# Saturated read current of a memory cell with source resistance

**To be shown.** A square-law cell with gain $k$, overdrive $U>0$ and source resistance $R>0$ carries in saturation the current

$$I=\frac{1+kRU-\sqrt{1+2kRU}}{kR^{2}} .$$

This current tends to $kU^2/2$ for small $R$ and approaches $U/R$ for large $R$. The result is then applied to a reference cell beside a source strap.

## 1. Premises and conventions

All potentials are measured from the source strap, which is held at zero. The gate (word line) is at $V_G$, the drain at $V_D$ and the cell's own source terminal at $V_S$. The current $I$ is positive when it flows from the drain through the channel and the source path to the strap. The coordinate $y$ runs along the channel from the source, $y=0$, to the drain end, $y=L$.

- **P1. Steady state.** The cell has an n-channel of width $W$ and length $L$. No current flows to the gate or the substrate, so the same $I$ crosses every section of the channel and the source path.
- **P2. Threshold.** The stored charge is a fixed, uniform sheet in the gate dielectric, and its effect is contained in the threshold voltage $V_T$. The threshold does not depend on the channel potential (no body effect). The overdrive is defined from the strap, $U=V_G-V_T$, and is positive.
- **P3. Gradual channel.** Where the channel potential is $V(y)$, the mobile electron charge per area has the magnitude $Q=C\,(U-V)$ for $V<U$ and is zero otherwise. Here $C$ is the gate-to-channel capacitance per area.
- **P4. Transport.** The electrons move by drift with a constant mobility $\mu$.
- **P5. Pinch-off.** The drain is held at $V_D\ge U$. The conducting channel ends where $V=U$, and the remaining voltage $V_D-U$ falls across a region whose length is taken as zero. The conducting length is therefore $L$.
- **P6. Source path.** A linear resistance $R$ joins the source terminal to the strap. It carries the current of this cell and of no other, so Ohm's law gives $V_S=IR$.

These premises are the range of validity of everything that follows.

## 2. The square law of the cell

First we show that the cell conducts. Suppose that $V_S\ge U$. Since $V_D\ge U$ as well, P3 leaves no mobile charge at either end, no channel forms, and $I=0$. P6 then gives $V_S=0$, which contradicts $V_S\ge U>0$. Hence $V_S<U$.

By P3 and P4, the current through the section at $y$ is the width times the mobile charge per area times the drift speed $\mu\,dV/dy$:

$$I=\mu CW\,(U-V)\,\frac{dV}{dy}.$$

By P1 the left side does not depend on $y$. Integrate from $y=0$, where $V=V_S$, to $y=L$, where $V=U$ by P5:

$$IL=\mu CW\int_{V_S}^{U}(U-V)\,dV=\frac{\mu CW}{2}\,(U-V_S)^2 .$$

Define the gain $k$ and the internal overdrive $u$, which is the overdrive measured from the cell's own source. The square law then reads

$$I=\frac{k}{2}\,u^2,\qquad k=\frac{\mu CW}{L},\qquad u=U-V_S>0. \tag{1}$$

This fixes the convention for $k$: the factor $1/2$ stands outside it, and its unit is A/V².

Measured from the cell's own source, the condition for saturation is $V_D-V_S\ge u$. The source potential appears on both sides and cancels, leaving $V_D\ge U$. A cell that satisfies P5 is therefore saturated for every value of $R$.

## 3. The feedback equation and its root

Insert $V_S=IR$ into the definition of $u$ and use (1) for the current:

$$U=u+IR=u+\frac{kR}{2}\,u^2. \tag{2}$$

The applied overdrive is thus shared between the cell and the resistor. For $u\ge0$ the right side of (2) is continuous and strictly increasing. It is zero at $u=0$ and exceeds $U$ at $u=U$. By the intermediate value theorem and this monotonicity, there is a single positive root, and it lies in $0<u<U$.

Multiplying (2) by 2 gives the quadratic $kRu^2+2u-2U=0$. Introduce the dimensionless quantities

$$z=kRU,\qquad s=\sqrt{1+2z}>1. \tag{3}$$

The quadratic formula gives

$$u_\pm=\frac{-2\pm\sqrt{4+8kRU}}{2kR}=\frac{-1\pm s}{kR}.$$

The root $u_-=-(1+s)/(kR)$ is negative. It would put the source above $U$, which Section 2 excluded, so it is rejected. The operating point is the other root. With $s^2-1=2z$ it can be written in two ways:

$$u=\frac{s-1}{kR}=\frac{2U}{1+s}. \tag{4}$$

## 4. The current

By (2) the resistor takes the voltage $U-u$. Ohm's law and the first form of (4) give

$$I=\frac{U-u}{R}=\frac{kRU-(s-1)}{kR^2},$$

that is,

$$\boxed{\,I=\frac{1+kRU-\sqrt{1+2kRU}}{kR^{2}}\,} \tag{5}$$

**Check.** The channel must carry the same current as the resistor. From (1) and (4),

$$\frac{k}{2}u^2=\frac{(s-1)^2}{2kR^2}=\frac{(1+2z)-2s+1}{2kR^2}=\frac{1+z-s}{kR^2},$$

which agrees with (5).

Two further forms prepare the limits. Let $I_0=kU^2/2$, the current that (1) gives when $V_S=0$. Inserting the second form of (4) into (1), and using $(1+s)^2=2(1+z+s)$, gives the fraction of $I_0$ that remains:

$$f\equiv\frac{I}{I_0}=\frac{4}{(1+s)^2}=\frac{2}{1+z+s}. \tag{6}$$

Inserting the same form of (4) into $IR=U-u$ gives the fraction of the overdrive that falls across the resistor:

$$\frac{IR}{U}=1-\frac{2}{1+s}=\frac{s-1}{s+1}. \tag{7}$$

Both fractions depend on $k$, $R$ and $U$ through the single product $z$. "Small $R$" and "large $R$" therefore mean $R\ll 1/(kU)$ and $R\gg 1/(kU)$. Since $s>1$, both fractions lie between 0 and 1, so $I$ is below both $kU^2/2$ and $U/R$.

## 5. Small source resistance

Let $R\to0$ at fixed $k$ and $U$. Then $z\to0$ and $s\to1$, and (6) gives $f\to1$:

$$I\to\frac{kU^2}{2}.$$

To find the first correction together with a bound on its error, put $p=1+s>2$. Then $f=4/p^2$ and $z=(s^2-1)/2=p(p-2)/2$, so

$$f-(1-z)=\frac{4-p^2}{p^2}+\frac{p(p-2)}{2}=\frac{(p-2)(p^3-2p-4)}{2p^2}.$$

The cubic factorises as $p^3-2p-4=(p-2)(p^2+2p+2)$. With $(p-2)^2=4z^2/p^2$ this leaves

$$f-(1-z)=z^2\left(\frac{2}{p^2}+\frac{4}{p^3}+\frac{4}{p^4}\right).$$

The bracket is positive, decreases as $p$ grows, and equals $5/4$ at $p=2$. For every $z>0$, therefore,

$$0<I-I_0\,(1-z)<\frac54\,z^2I_0. \tag{8}$$

To first order the fractional loss of current is $z=kRU$. The first-order estimate $I_0(1-z)$ lies below the current (5), by less than $\tfrac54z^2I_0$.

## 6. Large source resistance

Let $R\to\infty$ at fixed $k$ and $U$. From (3), $1+s>\sqrt{2z}$, and (7) then gives

$$0<1-\frac{IR}{U}=\frac{2}{1+s}<\sqrt{\frac{2}{z}}. \tag{9}$$

The upper bound tends to zero, so $IR/U\to1$:

$$I\sim\frac{U}{R}.$$

The current itself tends to zero, and the statement is that its ratio to $U/R$ tends to one. By (4) the internal overdrive tends to zero in this limit. The resistor takes the whole of $U$, and the gain drops out of the leading term.

The passage from the limit $kU^2/2$ to the limit $U/R$ is shown by plotting $f=I/I_0$ from (6) against $z=kRU$, which at fixed $k$ and $U$ is proportional to $R$. On the logarithmic axes the two limits are the straight lines $f=1$ and $f=2/z$, and the current stays below both, approaching the first for small $z$ and the second for large $z$. The lines cross at $z=2$, where the current is only 38 % of what either limit gives.

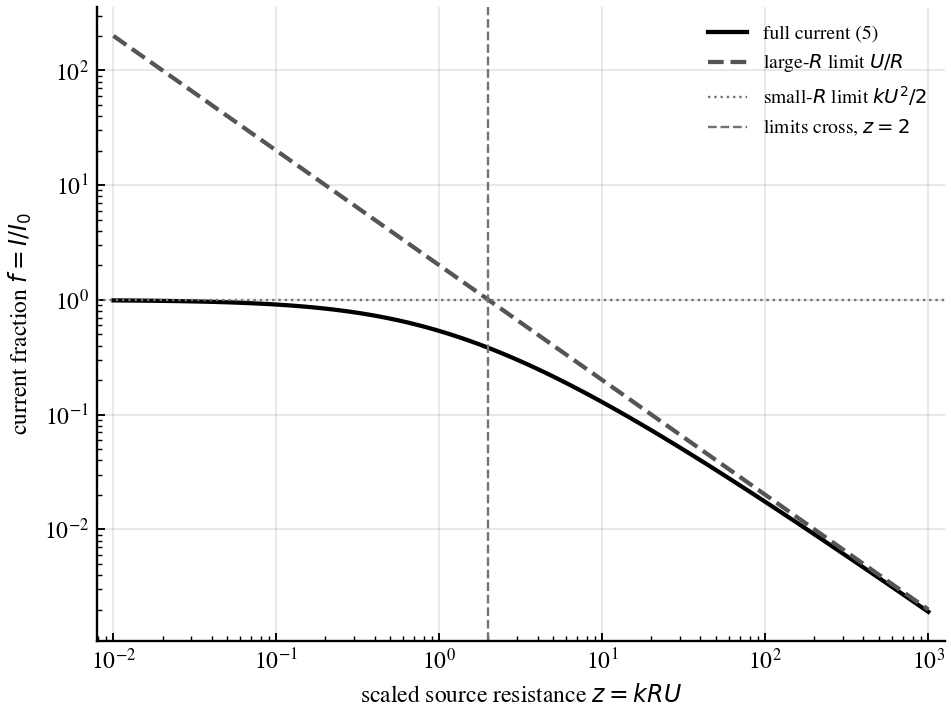

## 7. Consequences for a reference cell

**Sensitivity.** Take the differential of $I=\tfrac{k}{2}(U-IR)^2$ at fixed $k$:

$$dI=ku\,(dU-R\,dI-I\,dR).$$

Collect the terms in $dI$ and use $1+kRu=s$, which follows from (4):

$$g_m\equiv\frac{\partial I}{\partial U}=\frac{ku}{s}=\frac1R\left(1-\frac1s\right),\qquad \frac{\partial I}{\partial R}=-g_mI. \tag{10}$$

Since $g_m>0$, the current rises strictly with $U$ and falls strictly with $R$. Because $U=V_G-V_T$, a small rise $dV_T$ of the threshold lowers the current by $g_m\,dV_T$.

**Largest permitted resistance.** Solving (1) for $u$ and inserting it into (2) gives the overdrive needed for a prescribed current:

$$U=\sqrt{\frac{2I}{k}}+IR. \tag{11}$$

Put $I=fI_0$ and divide by $U$ to obtain $1=\sqrt f+zf/2$, or $z=2(1-\sqrt f)/f$. The current falls with $R$, so the fractional loss $1-f$ stays at or below a tolerance $\varepsilon$, with $0<\varepsilon<1$, as long as

$$R\le R_{\max}=\frac{2\left(1-\sqrt{1-\varepsilon}\right)}{(1-\varepsilon)\,kU}. \tag{12}$$

**Shift of the decision threshold.** Let a reference cell with threshold $V_T$ and source resistance $R$ carry the current $I$. Compare it with an array cell that has the same $k$ and $V_G$ and its own source path $R_a$. Both cells obey P1 to P6, and an ideal comparator switches when their currents are equal. At equal currents the square-root term of (11) is the same for both cells. Subtracting the two equations gives the overdrive $U_a^*$ and the threshold $V_T^*$ of the array cell at the switching point:

$$U_a^*-U=I\,(R_a-R),\qquad V_T^*=V_T-I\,(R_a-R). \tag{13}$$

For $R_a>R$ the decision threshold lies below the threshold of the reference cell. Equation (13) requires $U_a^*\le V_D$, so that the array cell is saturated at that point.

## 8. Numerical illustration

A reference cell beside a strap has a source path of $R$ = 50 Ω. The other parameters are assumed round values of a model cell, and the results are those of this model:

- gain $k$ = 200 µA/V²;
- threshold $V_T$ = 3.2 V;
- word-line voltage $V_G$ = 4.0 V and drain voltage $V_D$ = 1.0 V;
- tolerance on the current loss $\varepsilon$ = 1 %;
- source path of an array cell farther from the strap, $R_a$ = 1000 Ω.

**Operating point.** The overdrive is $U$ = 0.80 V. It is positive and below $V_D$, so the reference cell conducts and is saturated.

| Quantity | Obtained from | Value |
|---|---|---|
| Resistance scale $1/(kU)$ | Section 4 | 6250 Ω |
| $z=kRU$ | (3) | 0.00800 |
| $s=\sqrt{1+2z}$ | (3) | 1.00797 |
| Current without resistance, $I_0$ | $kU^2/2$ | 64.000 µA |
| **Cell current $I$** | (5) | **63.493 µA** |
| Source potential $V_S$ | $IR$ | 3.17 mV |
| Internal overdrive $u$ | (4) | 0.7968 V |
| Transconductance $g_m$ | (10) | 158.1 µA/V |

**Check against the small-resistance form.** The estimate $I_0(1-z)$ is 63.488 µA. It lies below $I$ by 5.06 nA, within the bound of 5.12 nA set by (8).

**Tolerance.** The source path costs the fraction $1-f$ = 0.79 % of the current. Equation (12) gives $R_{\max}$ = 63.3 Ω, so the path of 50 Ω meets the assumed tolerance.

**Comparison with the array cell.** An array cell with the same threshold as the reference has $kR_aU$ = 0.160 and, by (5), carries 55.4 µA, which is less than the reference current. By (13) it matches the reference current at $U_a^*$ = 0.860 V. This is below $V_D$, so the array cell is saturated there. The decision threshold is $V_T^*$ = 3.140 V, which lies 60.3 mV below the threshold of the reference cell.